# Non-collinear LSDA: potential, transverse kernel and local torque

## Conventions

Hartree atomic units; no spin–orbit coupling, no external magnetic field. Kohn–Sham spinors $\phi_\alpha$ with occupations $p_\alpha$ give the spin-density matrix

$$\rho(\mathbf r)=\sum_\alpha p_\alpha\,\phi_\alpha\phi_\alpha^\dagger=\tfrac12\,(n+\mathbf m\cdot\boldsymbol\sigma),$$

with Pauli matrices $\boldsymbol\sigma$. Write $m=|\mathbf m|$ and $\hat{\mathbf m}=\mathbf m/m$. With $g=2$ the magnetic moment density is $-\mu_B\mathbf m$. The eigenvalues of $\rho$ are $n_\pm=(n\pm m)/2$; we take $n>m$.

The local spin-density approximation (LSDA) to the exchange-correlation energy is

$$E=\int e(n_+,n_-)\,d^3r .$$

The energy per volume $e$ of the uniform collinear gas is taken to be symmetric in its arguments and twice continuously differentiable. Write $v_s=\partial e/\partial n_s$ and $e_{ss'}=\partial^2e/\partial n_s\partial n_{s'}$, with $s,s'=\pm$.

The potential $V=v_0+\mathbf B\cdot\boldsymbol\sigma$ is defined by

$$\delta E=\int\mathrm{tr}(V\delta\rho)\,d^3r=\int(v_0\,\delta n+\mathbf B\cdot\delta\mathbf m)\,d^3r .$$

$\mathbf B$ is an energy. Through $-i[V,\rho]$ it contributes the local torque $2\,\mathbf B\times\mathbf m$ to $\partial_t\mathbf m$.

## Result

**Potential and torque.**

$$v_0=\frac{v_++v_-}{2},\qquad \mathbf B=b\,\hat{\mathbf m},\qquad b=\frac{v_+-v_-}{2},\qquad \mathbf m\times\mathbf B=0. \tag{1}$$

The amplitude $b$ carries a sign: $\mathbf B$ is antiparallel to $\mathbf m$ when $v_+<v_-$.

**Kernel.** Each second functional derivative is $\delta(\mathbf r-\mathbf r')$ times a local coefficient. The spin block is

$$\frac{\partial B_i}{\partial m_j}=f_L\,\hat m_i\hat m_j+f_T\,(\delta_{ij}-\hat m_i\hat m_j), \tag{2}$$

$$f_L=\frac{e_{++}-2e_{+-}+e_{--}}{4},\qquad f_T=\frac{b}{m}=\frac{v_+-v_-}{2m}, \tag{3}$$

and $f_T\to f_L$ as $m\to0$. The other blocks are

$$\frac{\partial v_0}{\partial n}=\frac{e_{++}+2e_{+-}+e_{--}}{4},\qquad \frac{\partial v_0}{\partial\mathbf m}=\frac{\partial\mathbf B}{\partial n}=\frac{e_{++}-e_{--}}{4}\,\hat{\mathbf m}. \tag{4}$$

**Goldstone mode.** Take a self-consistent state magnetised along $z$, with occupations given by one function of orbital energy for both spins. Use the static kernel at every frequency (adiabatic approximation). Let $\delta m_c=\delta m_x+i\,\delta m_y\propto e^{-i\omega t}$, and define $\delta B_c$ likewise. The Kohn–Sham response is $\delta m_c=\chi_0(\omega)\,\delta B_c$. A magnon is a nonzero solution of

$$\delta m_c=\chi_0(\omega)\,f_T\,\delta m_c . \tag{5}$$

The claim is that $\delta m_c\propto m_z(\mathbf r)$ solves (5) at $\omega=0$.

## Route 1: direct differentiation

**Step 1: geometry.** For $m>0$, differentiating $m^2=\mathbf m\cdot\mathbf m$ gives

$$\frac{\partial m}{\partial m_j}=\hat m_j,\qquad \frac{\partial\hat m_i}{\partial m_j}=\frac{\delta_{ij}-\hat m_i\hat m_j}{m}.$$

Hence $\delta n_\pm=\tfrac12(\delta n\pm\hat{\mathbf m}\cdot\delta\mathbf m)$.

**Step 2: first variation.**

$$\delta e=v_+\delta n_++v_-\delta n_-=\frac{v_++v_-}{2}\,\delta n+\frac{v_+-v_-}{2}\,\hat{\mathbf m}\cdot\delta\mathbf m .$$

The coefficients are $v_0$ and $\mathbf B$. Since $\mathbf m\times\hat{\mathbf m}=0$, the torque vanishes at each point, for any texture $\mathbf m(\mathbf r)$, self-consistent or not. This is (1).

**Step 3: second variation.** The product rule on $B_i=b(n,m)\,\hat m_i$ gives

$$\frac{\partial B_i}{\partial m_j}=\frac{\partial b}{\partial m}\,\hat m_i\hat m_j+\frac{b}{m}\,(\delta_{ij}-\hat m_i\hat m_j).$$

The first term changes the length of $\mathbf B$; the second turns it. On functions of $n_\pm$, $\partial_m=\tfrac12(\partial_+-\partial_-)$ and $\partial_n=\tfrac12(\partial_++\partial_-)$. Applied to $b$ and $v_0$, these give $\partial b/\partial m=f_L$ and the blocks (4). This proves (2)–(4).

**Step 4: the limit $m\to0$.** Symmetry of $e$ gives $b(n,0)=0$, so

$$f_T(n,m)=\frac1m\int_0^m f_L(n,m')\,dm'\;\longrightarrow\;f_L(n,0).$$

Thus $f_T$ is the mean of $f_L$ between zero and the actual polarisation. Write (2) as $f_T\delta_{ij}+(f_L-f_T)\hat m_i\hat m_j$: the term containing the direction tends to zero. So does the mixed block in (4), because $e_{++}=e_{--}$ at $m=0$. The kernel is therefore continuous at $m=0$, where $\hat{\mathbf m}$ is undefined.

**Step 5: Goldstone mode from a sum over states.** The spatial orbitals obey $h_{\uparrow,\downarrow}=h_0\pm B_z$, with $h_0$ independent of spin. First-order perturbation theory gives, for a transverse field $\delta B_c=u(\mathbf r)$,

$$[\chi_0(\omega)u](\mathbf r)=2\sum_{\alpha\beta}\frac{(p_{\alpha\uparrow}-p_{\beta\downarrow})\,\langle\beta{\downarrow}|u|\alpha{\uparrow}\rangle}{\omega+\varepsilon_{\alpha\uparrow}-\varepsilon_{\beta\downarrow}}\,\phi_{\beta\downarrow}(\mathbf r)\,\phi^*_{\alpha\uparrow}(\mathbf r). \tag{6}$$

Brackets are spatial integrals, and the factor 2 comes from $\delta m_c=2\,\delta\rho_{\downarrow\uparrow}$. From $h_\uparrow-h_\downarrow=2B_z$,

$$2\,\langle\beta{\downarrow}|B_z|\alpha{\uparrow}\rangle=(\varepsilon_{\alpha\uparrow}-\varepsilon_{\beta\downarrow})\,\langle\beta{\downarrow}|\alpha{\uparrow}\rangle .$$

Put $u=B_z$ and $\omega=0$ in (6). Degenerate pairs have equal occupations and drop out; for the others the denominators cancel:

$$\chi_0(0)B_z=\sum_{\alpha\beta}(p_{\alpha\uparrow}-p_{\beta\downarrow})\,\langle\beta{\downarrow}|\alpha{\uparrow}\rangle\,\phi_{\beta\downarrow}\phi^*_{\alpha\uparrow}=n_\uparrow-n_\downarrow=m_z .$$

Completeness was used in $\beta$ for the first term and in $\alpha$ for the second. By (1) and (3), $B_z=f_Tm_z$. Hence $\chi_0(0)f_Tm_z=m_z$, which is (5) at $\omega=0$.

## Route 2: spin-rotation symmetry

Write $E=\int\mathcal E(\rho(\mathbf r))\,d^3r$, with three premises:

- $\mathcal E$ is twice continuously differentiable in the elements of $\rho$.
- $\mathcal E(U\rho U^\dagger)=\mathcal E(\rho)$ for every $U$ in SU(2).
- On diagonal matrices, $\mathcal E$ equals $e$ evaluated at the diagonal entries.

**Step 1: torque.** An infinitesimal rotation is $U=1+A$, with $A$ traceless and anti-Hermitian. It gives $\delta\rho=[A,\rho]$. Invariance requires

$$0=\mathrm{tr}\big(V[A,\rho]\big)=\mathrm{tr}\big(A[\rho,V]\big)$$

for every such $A$. The commutator $[\rho,V]$ is itself traceless and anti-Hermitian, so it vanishes. By the Pauli algebra,

$$[\rho,V]=i\,(\mathbf m\times\mathbf B)\cdot\boldsymbol\sigma=0 .$$

**Step 2: potential.** For $m>0$, $\rho$ is non-degenerate, so $V$ is diagonal in its eigenbasis. In that basis, diagonal variations keep $\mathcal E=e$, which fixes the diagonal entries of $V$ as $v_\pm$. With the projectors onto the two eigenvectors,

$$V=v_+\,\frac{1+\hat{\mathbf m}\cdot\boldsymbol\sigma}{2}+v_-\,\frac{1-\hat{\mathbf m}\cdot\boldsymbol\sigma}{2}.$$

Collecting terms gives (1).

**Step 3: transverse kernel.** Differentiating the invariance condition with respect to $\rho$ gives covariance, $V(U\rho U^\dagger)=UV(\rho)U^\dagger$. So $\delta\rho=[A,\rho]$ produces $\delta V=[A,V]$. In the eigenbasis both commutators have zero diagonal, and

$$\delta\rho_{+-}=(n_--n_+)A_{+-},\qquad \delta V_{+-}=(v_--v_+)A_{+-}.$$

Every off-diagonal Hermitian $\delta\rho$ arises from some $A$. Eliminating $A_{+-}$,

$$\delta V_{+-}=\frac{v_+-v_-}{n_+-n_-}\,\delta\rho_{+-}.$$

With the local $z$ axis along $\hat{\mathbf m}$, $\delta V_{+-}=\delta B_x-i\,\delta B_y$ and $\delta\rho_{+-}=\tfrac12(\delta m_x-i\,\delta m_y)$. Therefore

$$\delta\mathbf B_\perp=\frac{v_+-v_-}{2m}\,\delta\mathbf m_\perp ,$$

with no change in $v_0$ or $B_z$. This is $f_T$.

**Step 4: remaining blocks.** A diagonal $\delta\rho$ leaves $V$ diagonal, with $\delta v_s=\sum_{s'}e_{ss'}\,\delta n_{s'}$. Insert $\delta n_\pm=\tfrac12(\delta n\pm\delta m_z)$ and take half the sum and half the difference of $\delta v_\pm$. This yields $f_L$ and (4). Diagonal and off-diagonal variations span all $\delta\rho$, so (2) follows.

**Step 5: the limit $m\to0$.** At $m=0$ every rotation leaves $\rho$ unchanged. By covariance, the matrix $\partial B_i/\partial m_j$ then commutes with all rotations, and by Schur's lemma it is a multiple of $\delta_{ij}$. Second derivatives are continuous by premise, so the eigenvalues $f_L$ and $f_T$ have the same limit.

**Step 6: Goldstone mode from a rigid rotation.** Turn all spins of the self-consistent state by a small angle $\theta$ about $y$. Since $h_0$ is independent of spin, the turned spinors solve the Kohn–Sham equations in the turned field, with unchanged energies and occupations. Thus the static field $\delta B_c=\theta B_z$ produces $\delta m_c=\theta m_z$. By Step 3 this $\delta m_c$ regenerates the field: $f_T\,\theta m_z=\theta B_z$. So (5) holds at $\omega=0$.

## What each route assumes

**Both** assume a local energy density and $n>m$. For the Goldstone mode both need a spin-independent $h_0$, a self-consistent state, and an adiabatic kernel built from the same $e$ as the potential.

**Route 1** uses the explicit eigenvalues $(n\pm m)/2$ and the smoothness and symmetry of $e$. Smoothness in $\mathbf m$ at $m=0$ is a conclusion. Its Goldstone proof needs complete sets of orbitals for both spins.

**Route 2** differentiates neither $m$ nor $\hat{\mathbf m}$ and sums over no states. It assumes rotation invariance and smoothness in the matrix elements, including at $m=0$. Symmetry of $e$ is a conclusion, since a rotation by $\pi$ exchanges the diagonal entries.

Its Step 1 needs invariance at each point separately; invariance under rigid rotations is too weak. For example, $\tfrac{\kappa}{2}\int\sum_i|\partial_i\mathbf m|^2\,d^3r$ with constant $\kappa>0$ is invariant under rigid rotations and gives $\mathbf B=-\kappa\nabla^2\mathbf m$. On the spiral $\mathbf m=m(\sin\vartheta\cos qz,\ \sin\vartheta\sin qz,\ \cos\vartheta)$ this field has $|\mathbf m\times\mathbf B|=\kappa q^2m^2|\sin\vartheta\cos\vartheta|$.

## Long-wavelength magnons in a model of Ni

Take a uniform ferromagnet at zero temperature with one parabolic band of mass $M$. The Fermi radii are $k_\pm=(6\pi^2n_\pm)^{1/3}$. Assume an $e$ that makes this state self-consistent. A common Fermi level then fixes the splitting and the transverse kernel:

$$\Delta=v_--v_+=\frac{k_+^2-k_-^2}{2M},\qquad f_T=-\frac{\Delta}{2m}.$$

For plane waves, (6) becomes

$$\chi_0(q,\omega)=2\int\frac{d^3k}{(2\pi)^3}\,\frac{p_{\mathbf k\uparrow}-p_{\mathbf k+\mathbf q\downarrow}}{\omega-\Delta-(\mathbf k\cdot\mathbf q+q^2/2)/M}, \tag{7}$$

and (5) reads $f_T\chi_0=1$.

**Gap.** At $q=0$, $\chi_0=2m/(\omega-\Delta)$. A trial kernel $(1-\eta)f_T$ gives

$$1-(1-\eta)f_T\chi_0=\frac{\omega-\eta\Delta}{\omega-\Delta}.$$

The mode lies at $\omega=\eta\Delta$, which vanishes for the kernel (3).

**Stiffness.** Shift $\mathbf k+\mathbf q\to\mathbf k$ in the minority term of (7). Expand for $k_+q/M\ll\Delta$ and $|\omega|\ll\Delta$, using the Fermi-sphere averages $\langle k_z^2\rangle=k_\pm^2/5$:

$$\frac{\chi_0}{2}=-\frac m\Delta-\frac{m\,\omega}{\Delta^2}+\frac{n\,q^2}{2M\Delta^2}-\frac{(n_+k_+^2-n_-k_-^2)\,q^2}{5M^2\Delta^3}+\dots$$

The first term equals $1/(2f_T)$, so the rest must sum to zero. Hence $\omega=Dq^2$ to leading order, with

$$D=\frac{1}{mM}\left[\frac n2-\frac{n_+k_+^2-n_-k_-^2}{5M\Delta}\right]=\frac{(k_+-k_-)(k_+^2+3k_+k_-+k_-^2)}{10M\,(k_++k_-)(k_+^2+k_+k_-+k_-^2)}>0 .$$

**Numbers.** The compiled spin moment of Ni is 0.57 $\mu_B$ per atom (Ekholm 2018). Assume a volume of 11 Å³ per atom, 1 band electron per atom and a band mass of 5 electron masses. The results belong to this model.

| Quantity | Value |
|---|---|
| $k_+$ | 1.62 Å⁻¹ |
| $k_-$ | 1.05 Å⁻¹ |
| $\Delta$ | 1.15 eV |
| $f_T$ | −11.1 eV Å³ |
| $D$ | 52.7 meV Å² |

At $q$ = 0.05 Å⁻¹ the quadratic law gives 0.132 meV, and the numerical root of $f_T\chi_0=1$ with (7) gives 0.131 meV. An assumed kernel error $\eta$ = 0.01 opens a gap of 11.5 meV, which is 87 times this magnon energy.

How far does the quadratic law hold, and what does a kernel error do to the dispersion? The figure shows the root of (5) with the full response (7) against $q/k_+$, at fixed $k_+$ = 1.62 Å⁻¹, $k_-$ = 1.05 Å⁻¹ and $\Delta$ = 1.15 eV. With the kernel $f_T$ the magnon energy rises from zero as $Dq^2$ and falls below this law at larger $q$; with $(1-\eta)f_T$ and $\eta$ = 0.01 it tends instead to the gap of 11.5 meV as $q\to0$.

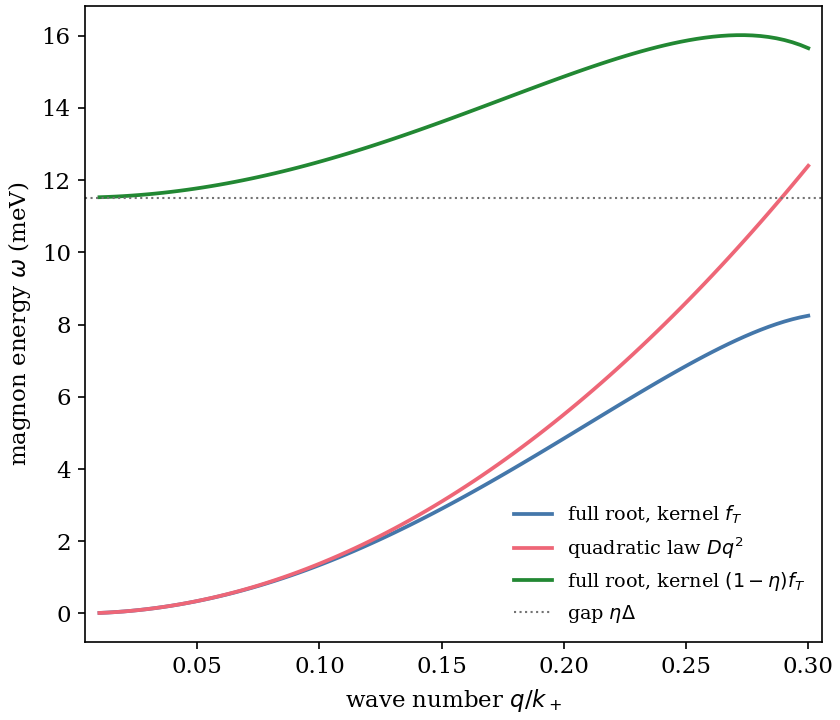

